# Two-frequency capacitance of a leaky dielectric

A thin gate insulator passes a leakage current, and its contacts and substrate add series resistance. The capacitance shown by an LCR meter then differs from that of the insulator. Readings at two frequencies give the insulator capacitance without prior knowledge of either resistance.

## Circuit, conventions and result

The capacitance $C$ is shunted by the leakage resistance $R_p$, and this pair is in series with $R_s$. All three are small-signal quantities at one fixed gate bias, so $R_p$ is the differential resistance of the leakage path. We take $C>0$, $R_p>0$ and $R_s\ge 0$.

Phasors vary as $e^{+j\omega t}$, with $\omega=2\pi f$. In parallel mode the meter describes the whole device by the admittance

$$Y=G_m+j\omega C_m,\qquad D=\frac{G_m}{\omega C_m},$$

and displays $C_m$ and $D$. The readings are $C_1, D_1$ at $f_1$ and $C_2, D_2$ at $f_2\neq f_1$. The result is

$$\boxed{C=\frac{f_1^2\,C_1(1+D_1^2)-f_2^2\,C_2(1+D_2^2)}{f_1^2-f_2^2}}$$

Neither $R_p$ nor $R_s$ appears in it. The combination $S=C_m(1+D^2)$ recurs below, with $S_1$ and $S_2$ for its values at the two frequencies.

## Derivation 1: imaginary part of the impedance

**Step 1: the meter's side.** Since $Y=\omega C_m(D+j)$, the measured impedance is

$$Z=\frac{1}{\omega C_m(D+j)}=\frac{D-j}{\omega C_m(1+D^2)}=\frac{D-j}{\omega S}.$$

**Step 2: the circuit's side.** The series resistance adds to the impedance of the shunted capacitor:

$$Z=R_s+\frac{R_p}{1+j\omega R_pC}=R_s+\frac{R_p-j\omega R_p^2C}{1+\omega^2R_p^2C^2}.$$

**Step 3: equate the imaginary parts.** $R_s$ is real and drops out:

$$\frac{1}{\omega S}=\frac{\omega R_p^2C}{1+\omega^2R_p^2C^2}.$$

Inverting both sides and multiplying by $\omega$ gives

$$\omega^2S=\omega^2C+\frac{1}{R_p^2C}.$$

**Step 4: use two frequencies.** As a function of $\omega^2$, the quantity $\omega^2S$ is a straight line. Its intercept contains $R_p$, and its slope is $C$. The slope through two points is

$$C=\frac{\omega_1^2S_1-\omega_2^2S_2}{\omega_1^2-\omega_2^2}.$$

The common factor $4\pi^2$ cancels, which leaves the boxed formula.

## Derivation 2: time averages over one period

This route works with real currents and voltages. Let $v(t)$ be the ac voltage across the device, $i(t)$ the ac current, and $u(t)$ the ac voltage across the capacitor. A dot denotes a time derivative, and $\langle\cdot\rangle$ an average over one period of the steady state.

Two facts are needed for a sinusoid $x(t)$ of angular frequency $\omega$:

- $\langle x\dot x\rangle=0$, because $x\dot x$ is the derivative of the periodic function $x^2/2$.
- $\langle\dot x^2\rangle=\omega^2\langle x^2\rangle$, because $\sin^2$ and $\cos^2$ have the same average.

**Step 1: averages at the terminals.** In the time domain the meter's parallel description reads $i=G_mv+C_m\dot v$. Multiplying by $\dot v$ and averaging gives

$$\langle i\dot v\rangle=C_m\langle\dot v^2\rangle.$$

Squaring the current and averaging gives, with $G_m=\omega C_mD$,

$$\langle i^2\rangle=G_m^2\langle v^2\rangle+C_m^2\langle\dot v^2\rangle=C_m^2(1+D^2)\langle\dot v^2\rangle.$$

The ratio of the two averages is therefore

$$\frac{\langle i^2\rangle}{\langle i\dot v\rangle}=C_m(1+D^2)=S.$$

**Step 2: the same averages inside the circuit.** Kirchhoff's laws give $v=R_si+u$ and $i=u/R_p+C\dot u$. Hence

$$\langle i\dot v\rangle=R_s\langle i\,\dot{i}\,\rangle+\frac{\langle u\dot u\rangle}{R_p}+C\langle\dot u^2\rangle=C\langle\dot u^2\rangle.$$

Both resistances vanish from this average. In the mean square current the cross term vanishes, so

$$\langle i^2\rangle=\frac{\langle u^2\rangle}{R_p^2}+C^2\langle\dot u^2\rangle=\left(\frac{1}{\omega^2R_p^2}+C^2\right)\langle\dot u^2\rangle.$$

**Step 3: compare the ratios.** The unknown amplitude of $u$ cancels:

$$S=C+\frac{1}{\omega^2R_p^2C}.$$

**Step 4: eliminate the leakage term.** Multiplying by $f^2$ makes the leakage term the same at both frequencies:

$$f_1^2S_1=f_1^2C+\frac{1}{4\pi^2R_p^2C},\qquad f_2^2S_2=f_2^2C+\frac{1}{4\pi^2R_p^2C}.$$

Subtraction leaves $f_1^2S_1-f_2^2S_2=(f_1^2-f_2^2)\,C$. Division by $f_1^2-f_2^2$ gives the boxed formula again.

## What each route assumes

| Premise | Derivation 1 | Derivation 2 |
|---|---|---|
| Linear response | Each element has an impedance | Each element has a linear law in time |
| Sinusoidal steady state | Contained in the phasors | Used in the two averages |
| Resistive series element | $R_s$ is real | $\langle i\,\dot{i}\,\rangle=0$ removes $R_s$ |
| Same $C$ and $R_p$ at both frequencies | Makes $\omega^2S$ a straight line | Makes the leakage terms cancel |

$R_s$ may differ between the two frequencies, because it drops out at each one separately. Two changes to the circuit show the effect of a frequency-dependent $R_p$ and of a series element that is not purely resistive.

**Leakage resistance that depends on frequency.** Let it be $R_{p1}$ at $f_1$ and $R_{p2}$ at $f_2$. The leakage terms no longer cancel, and the formula returns a value $C_\text{est}$ with

$$C_\text{est}-C=\frac{1}{C(\omega_1^2-\omega_2^2)}\left(\frac{1}{R_{p1}^2}-\frac{1}{R_{p2}^2}\right).$$

**Series inductance.** An inductance $L$ in the leads adds $\omega L$ to the imaginary part of $Z$. Write $y=\omega^2C+1/(R_p^2C)$ for the value of $\omega^2S$ without inductance. Then $1/(\omega S)=\omega/y-\omega L$, so that $\omega^2S=y/(1-Ly)$. The difference at two frequencies gives

$$C_\text{est}=\frac{C}{(1-Ly_1)(1-Ly_2)}.$$

While $0<Ly<1$ at both frequencies, each factor lies between 0 and 1, and the formula returns too large a capacitance.

## Finding the two resistances

Once $C$ is known, the relation for $S$ at either frequency yields

$$R_p=\frac{1}{\omega\sqrt{C(S-C)}}.$$

The real part of $Z$ is $D/(\omega S)$. The shunted capacitor contributes $R_p/(1+\omega^2R_p^2C^2)=1/(\omega^2R_pCS)$ to it, so

$$R_s=\frac{D}{\omega S}-\frac{1}{\omega^2R_pCS}.$$

## Worked example: an HfO2 stack on silicon

Consider a model capacitor with an HfO2 gate stack of 0.9 nm equivalent oxide thickness (EOT) on silicon. The gate is a square of side 20 µm. The silicon is in accumulation, and the accumulation layer is treated as a conducting plate, so $C$ belongs to the stack alone. The EOT is defined by

$$C=\frac{\varepsilon_\text{ref}\,\varepsilon_0A}{\text{EOT}},$$

where $A$ is the gate area and $\varepsilon_\text{ref}$ is the relative permittivity of the reference oxide, assumed to be 3.9. This gives $C$ = 15.35 pF. The assumed resistances are $R_p$ = 10000 Ω and $R_s$ = 1000 Ω.

The circuit's complex admittance then supplies these synthetic readings:

| $f$ (MHz) | $C_m$ (pF) | $D$ | $S$ (pF) |
|---|---|---|---|
| 2 | 12.31 | 0.7632 | 19.47 |
| 1 | 12.59 | 1.237 | 31.85 |

Inserted into the boxed formula, they return $C$ = 15.35 pF, which corresponds to an EOT of 0.900 nm.

Using $C_1$ directly as the insulator capacitance would give an EOT of 1.12 nm, which is too thick. Using $S_1$ would give 0.709 nm, which is too thin. The signs of these errors follow from the circuit. The imaginary part of its admittance gives

$$C_m=\frac{C}{(1+R_s/R_p)^2+(\omega R_sC)^2}\le C,$$

whereas $S=C+1/(\omega^2R_p^2C)>C$. The parallel reading and $S$ thus bracket the insulator capacitance.

With rising frequency $S$ falls towards the insulator capacitance from above, while $C_m$ drops further and further below it. The figure shows both quantities against $f$ for the example's stack, with $R_p$ = 10000 Ω and $R_s$ = 1000 Ω held fixed, and the horizontal line marks $C$ = 15.35 pF.

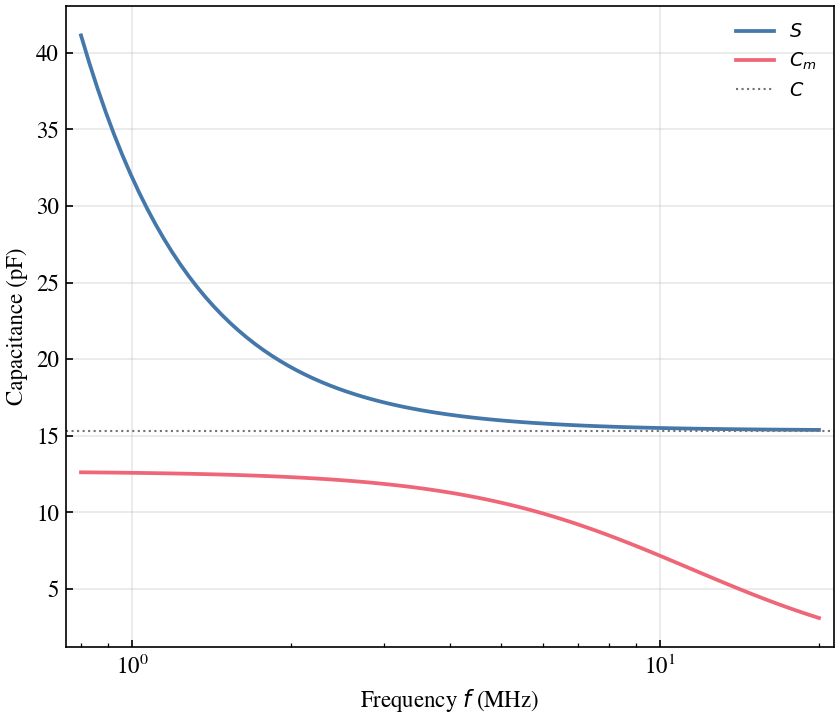

## How reading errors propagate

Let $f_1>f_2$, and define the leakage corner frequency $f_c=1/(2\pi R_pC)$. The relation for $S$ becomes $f^2S=C(f^2+f_c^2)$. A small relative error in $C_1$, with the other readings held fixed, is therefore multiplied by

$$K_1=\frac{f_1^2S_1}{(f_1^2-f_2^2)\,C}=\frac{f_1^2+f_c^2}{f_1^2-f_2^2}.$$

The factor for $C_2$ is $-K_2$, with $K_2=(f_2^2+f_c^2)/(f_1^2-f_2^2)=K_1-1$. A small relative error in $D_1$ is multiplied by $2K_1D_1^2/(1+D_1^2)$, because $S$ contains $1+D^2$.

In the example $f_c$ = 1.04 MHz and $K_1$ = 1.69. An assumed error of 0.5 % in $C_1$ alone shifts the extracted capacitance by 0.846 %.

Two consequences follow from $K_1$ and $K_2$:

- At fixed $f_1$, lowering $f_2$ reduces both $K_1$ and $K_2$. As $f_2\to f_1$, both grow without bound.
- At fixed frequencies, a smaller $R_p$ raises $f_c$, and with it both factors. A leakier stack needs more accurate readings for the same accuracy in $C$.